\section*{Random sputtering of a model GaAs(001) surface: how does the roughness grow with depth?}

\textbf{Question.} I am simulating a sputter depth profile through a zinc-blende crystal modelled on GaAs(001). Each event removes one atom from an exposed site chosen at random, and nothing moves along the surface. I erode a mean depth of 30~nm and count it in atomic planes. How is the local number of removed planes distributed, and what is the rms roughness? Which length enters, the cubic lattice constant or the plane spacing? Does it matter if my ion current drifts during the run?

\bigskip
\textbf{Answer.} The local number $n$ of removed planes is Poisson distributed. With $z$ the mean eroded depth and $a$ the spacing of adjacent atomic planes, the rms roughness is
\begin{equation}
\sigma=\sqrt{a z}. \label{law}
\end{equation}
A drift of the current common to the whole surface changes the time needed to reach $z$, but not $\sigma$ at that $z$. Two derivations follow, one from rates and one from counting.

\subsection*{The model}

Let $a_{\mathrm c}$ be the cubic lattice constant. Along [001] the zinc-blende structure consists of alternating Ga and As planes with spacing $a=a_{\mathrm c}/4$. The atoms of each plane form a square lattice with cell area $a_{\mathrm c}^2/2$. Divide the crystal into vertical prisms, each standing on one such cell. Every prism then contains one atom of every plane.

The premises are:
\begin{itemize}
\item The surface starts flat, and the crystal is deep enough that no prism runs out of atoms.
\item The exposed atom of a prism is its uppermost remaining atom, so the planes are removed in sequence.
\item All exposed atoms are equally likely to be removed, whatever their element, their height or the state of neighbouring prisms.
\item There is no diffusion, redeposition or mixing.
\end{itemize}
A prism that has lost $n$ atoms has its surface at depth $an$. Roughness means the standard deviation of this depth over the prisms.

\subsection*{Derivation 1: rate equations for the exposed planes}

Let each exposed atom be removed with probability $k(t)\,dt$ in the interval $dt$, independently of what happened before. Let $P_n(t)$ be the probability that a given prism has lost $n$ atoms. A removal takes the prism from $n$ to $n+1$, hence
\begin{equation}
\frac{dP_0}{dt}=-kP_0,\qquad
\frac{dP_n}{dt}=k\,(P_{n-1}-P_n)\quad (n\ge 1),
\end{equation}
with $P_0(0)=1$ and all other $P_n(0)=0$. Replace time by the dimensionless dose
\begin{equation}
\theta=\int_0^t k(t')\,dt' .
\end{equation}
Since $d\theta=k\,dt$, the rate disappears from the equations:
\begin{equation}
\frac{dP_0}{d\theta}=-P_0,\qquad
\frac{dP_n}{d\theta}=P_{n-1}-P_n .
\end{equation}
Now set $P_n=e^{-\theta}u_n$. The loss terms cancel, leaving
\begin{equation}
\frac{du_0}{d\theta}=0,\qquad \frac{du_n}{d\theta}=u_{n-1},
\qquad u_0(0)=1,\quad u_n(0)=0\ (n\ge1).
\end{equation}
Successive integration gives $u_0=1$, $u_1=\theta$, $u_2=\theta^2/2$ and, by induction, $u_n=\theta^n/n!$. Therefore
\begin{equation}
P_n=e^{-\theta}\,\frac{\theta^n}{n!}, \label{poisson}
\end{equation}
which is the Poisson distribution. Its first two factorial moments follow by shifting the summation index:
\begin{equation}
\langle n\rangle=\theta e^{-\theta}\sum_{n\ge1}\frac{\theta^{n-1}}{(n-1)!}=\theta,
\qquad
\langle n(n-1)\rangle=\theta^2e^{-\theta}\sum_{n\ge2}\frac{\theta^{n-2}}{(n-2)!}=\theta^2 .
\end{equation}
The variance is thus
\begin{equation}
\langle n^2\rangle-\langle n\rangle^2=\theta^2+\theta-\theta^2=\theta .
\end{equation}
The mean depth is $z=a\theta$ and the variance of the depth is $a^2\theta=az$. For independent prisms, the law of large numbers makes the surface averages of $n$ and $n^2$ converge to these expectation values as the number of prisms grows. The square root of the variance is Eq.~\eqref{law}.

\subsection*{Derivation 2: counting coincidences}

This route uses neither time nor rates. Take $N\ge2$ prisms and remove exactly $M\ge1$ atoms. Each removal picks one of the $N$ exposed atoms with probability $1/N$, independently of the earlier picks. Let $n_i$ be the number of atoms lost by prism $i$. Because $\sum_i n_i=M$, the mean depth is $z=aM/N$ in every run. The squared roughness of one eroded surface is
\begin{equation}
w^2=\frac{a^2}{N}\sum_{i=1}^{N}\left(n_i-\frac MN\right)^2
=a^2\left[\frac1N\sum_{i=1}^{N}n_i^2-\frac{M^2}{N^2}\right]. \label{w2}
\end{equation}
The number $n_i^2$ counts ordered pairs of removals that both hit prism $i$, including each removal paired with itself. Let $C$ be the number of unordered pairs of different removals that hit the same prism. Then
\begin{equation}
\sum_{i=1}^{N} n_i^2=M+2C .
\end{equation}
There are $M(M-1)/2$ pairs, and each coincides with probability $1/N$, so $\langle C\rangle=M(M-1)/(2N)$. Insertion into Eq.~\eqref{w2} gives
\begin{equation}
\langle w^2\rangle=a^2\left[\frac MN+\frac{M(M-1)}{N^2}-\frac{M^2}{N^2}\right]
=a^2\,\frac MN\left(1-\frac1N\right)=az\left(1-\frac1N\right). \label{finite}
\end{equation}

The scatter of $w^2$ between runs follows from the same pairs. Two pairs without a common removal are independent. Two pairs that share one removal both coincide with probability $1/N^2$, which is the product of their separate probabilities. All pairs are therefore uncorrelated and their variances add:
\begin{equation}
\operatorname{Var}C=\frac{M(M-1)}{2}\,\frac1N\left(1-\frac1N\right),
\qquad
\operatorname{Var}(w^2)=\frac{4a^4}{N^2}\operatorname{Var}C .
\end{equation}
Division by the square of Eq.~\eqref{finite} yields
\begin{equation}
\frac{\operatorname{Var}(w^2)}{\langle w^2\rangle^2}=\frac{2(M-1)}{M(N-1)}<\frac{2}{N-1}. \label{scatter}
\end{equation}
Let $N\to\infty$ at fixed $z$. The mean of $w^2$ tends to $az$ and its relative scatter tends to zero. By Chebyshev's inequality, the roughness $w$ of a single surface converges in probability to $\sqrt{az}$, which is Eq.~\eqref{law}.

The distribution at one prism comes from the same picks. The probability that $n$ of the $M$ removals hit it is binomial:
\begin{equation}
p_n=\binom Mn\frac1{N^n}\left(1-\frac1N\right)^{M-n}
=\frac1{n!}\left[\prod_{r=0}^{n-1}\frac{M-r}{N}\right]\left(1-\frac1N\right)^{M-n}.
\end{equation}
As $N\to\infty$ with $M/N\to\theta$, each of the $n$ factors in the product tends to $\theta$. Since $M\ln(1-1/N)\to-\theta$, the last factor tends to $e^{-\theta}$. Hence $p_n\to e^{-\theta}\theta^n/n!$, the Poisson distribution with $\theta=z/a$.

\subsection*{Your numbers}

For the model crystal I take an assumed cubic lattice constant $a_{\mathrm c}=$ 0.56~nm, which gives $a=$ 0.140~nm. The results below belong to this model.

\begin{itemize}
\item The depth of 30~nm corresponds to a mean of $\theta=z/a=$ 214.3 removed planes.
\item The roughness is $\sqrt\theta=$ 14.6 planes, or $\sigma=$ 2.05~nm.
\item From Eq.~\eqref{poisson}, $P_n/P_{n-1}=\theta/n$, so $P_n$ is largest at the integer part of $\theta$, here $n=$ 214. The plane uncovered by that many removals is exposed on 2.7\,\% of the surface, and every other plane on less.
\item For a simulated surface of $N=$ 10000 prisms, Eq.~\eqref{scatter} bounds the relative standard deviation of $w^2$ between runs by 1.41\,\%.
\end{itemize}

The length in Eq.~\eqref{law} is the plane spacing, because one removal lowers a prism by one plane. Putting $a_{\mathrm c}=4a$ in its place would double the calculated roughness.

The roughness rises steeply at first and then ever more slowly with depth, and the curve calculated with $a_{\mathrm c}$ lies at twice the height of the correct one throughout. Plotted are $\sigma=\sqrt{az}$ and, for comparison, $\sqrt{a_{\mathrm c}z}$ against the mean eroded depth $z$ up to 30 nm, with $a_{\mathrm c}$ fixed at 0.56 nm.

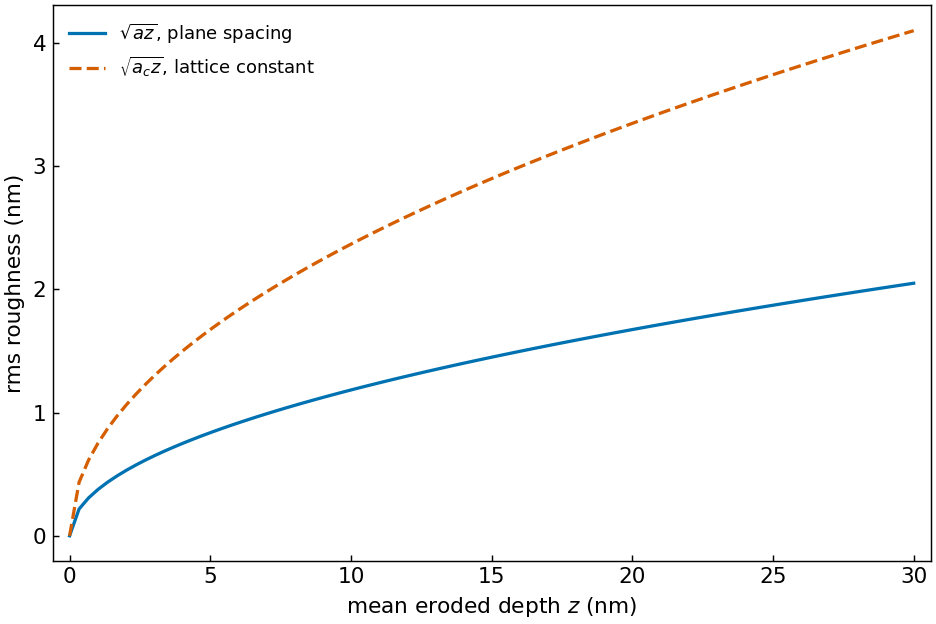

\subsection*{What each route assumes}

Both routes use the premises listed under the model.

\textbf{Derivation 1} assumes in addition that removals occur in continuous time, with a rate $k(t)$ that is the same for all exposed atoms and independent of the past. The rate may vary with time, since $\theta$ absorbs it. The total number of removed atoms is left free to fluctuate, and $z$ is the expected depth. The Poisson distribution then holds for each prism without a limit of large $N$. Identifying its standard deviation with the roughness of one surface requires many independent prisms.

\textbf{Derivation 2} assumes a fixed total number of removals and independent, uniform picks. It needs no removal rate and no statistics of arrival times. The fixed total correlates the prisms, which the pair count includes. Equation~\eqref{finite} holds for every finite $N\ge2$, while the Poisson distribution and Eq.~\eqref{law} follow for $N\to\infty$ at fixed mean depth.